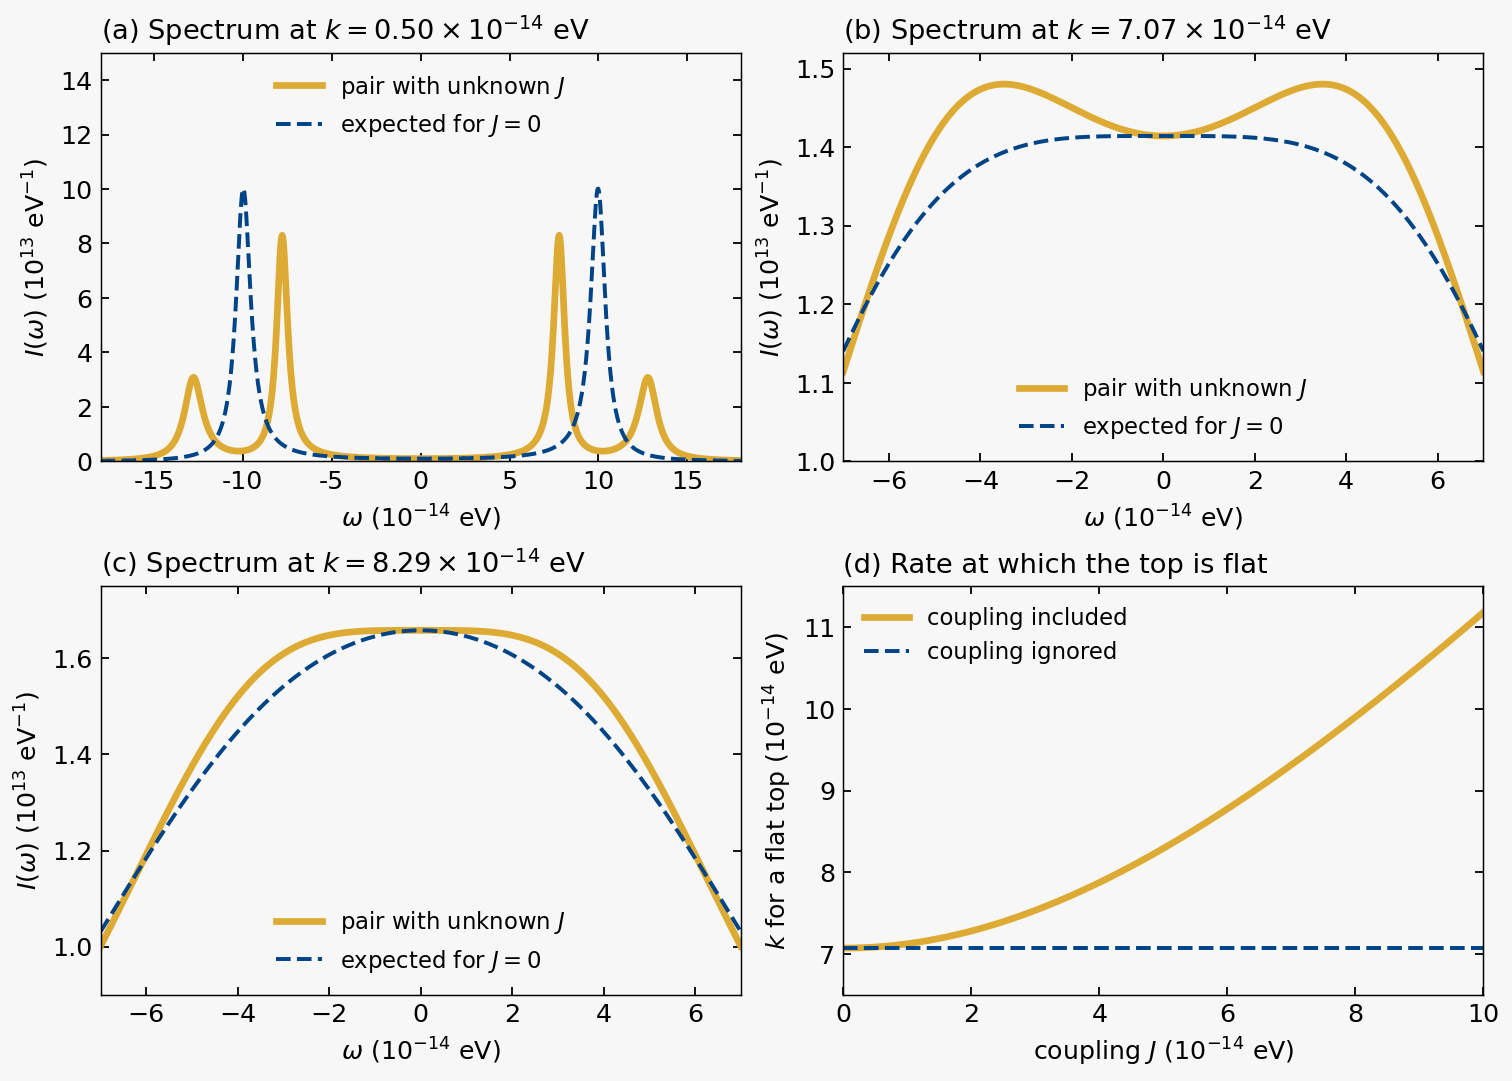

Chemists often time a molecular rearrangement by warming a sample until two NMR lines merge into one. The rate at that point gives the energy barrier. The usual textbook formula assumes that the two nuclei ignore each other, but many pairs are linked by a spin-spin coupling $J$, which carries information about the bonds between them. The merged band still holds that number.

The spectra here are calculated for a model pair of spin-1/2 nuclei that swap environments at random. The swap rate $k$, the coupling $J$ and the frequency $\omega$ are all given as energies (with $\hbar=1$), and the area under each full spectrum is fixed at $\pi$. Half the shift difference between the two sites, $a$, is taken as known: it is where the dashed peaks stand in panel (a), at $10\times10^{-14}$ eV.

Start at the centre of panels (b) and (c), where the yellow and dashed curves touch. In the lineshape $J$ appears only multiplied by $\omega$, so it drops out at $\omega=0$, leaving $I(0)=2k/a^2$. The central height therefore measures the rate without any knowledge of the coupling. In panel (c) it is about $1.66\times10^{13}$ eV$^{-1}$, so

$$k=\tfrac12 I(0)\,a^2\approx 8.3\times10^{-14}\ \text{eV}.$$

The coupling shows in the curvature around that point. The yellow band in (c) has just lost its central dip and is flat on top, which happens at only one rate for a given $J$:

$$4k^2=2a^2+3J^2.$$

Panel (d) draws this relation. Enter at the rate just found, go across to the yellow curve and down to the axis: that is the hidden $J$. Panel (a) offers an independent check, because in slow exchange the two yellow peaks on either side of the centre are separated by $J$. The two readings should agree.

The yellow curve in (d) leaves the dashed line horizontally, so a weak coupling barely moves the flat-top rate and is hard to recover this way. The method also assumes that exchange is the only source of broadening. Any further damping lowers the rate at which the top goes flat, and would have to be included before reading $J$.

How much does the coupling matter for the chemistry? Using the dashed line in (d) for this pair would give a rate of $7.07\times10^{-14}$ eV, about 15% too low. The barrier depends only on the logarithm of the rate. At 250 K, where $k_BT=0.0215$ eV, the error is $0.0215\times\ln(8.29/7.07)\approx0.003$ eV, on a barrier of roughly half an electronvolt. A barrier quoted from such a measurement can thus be sound even when the rate behind it is not.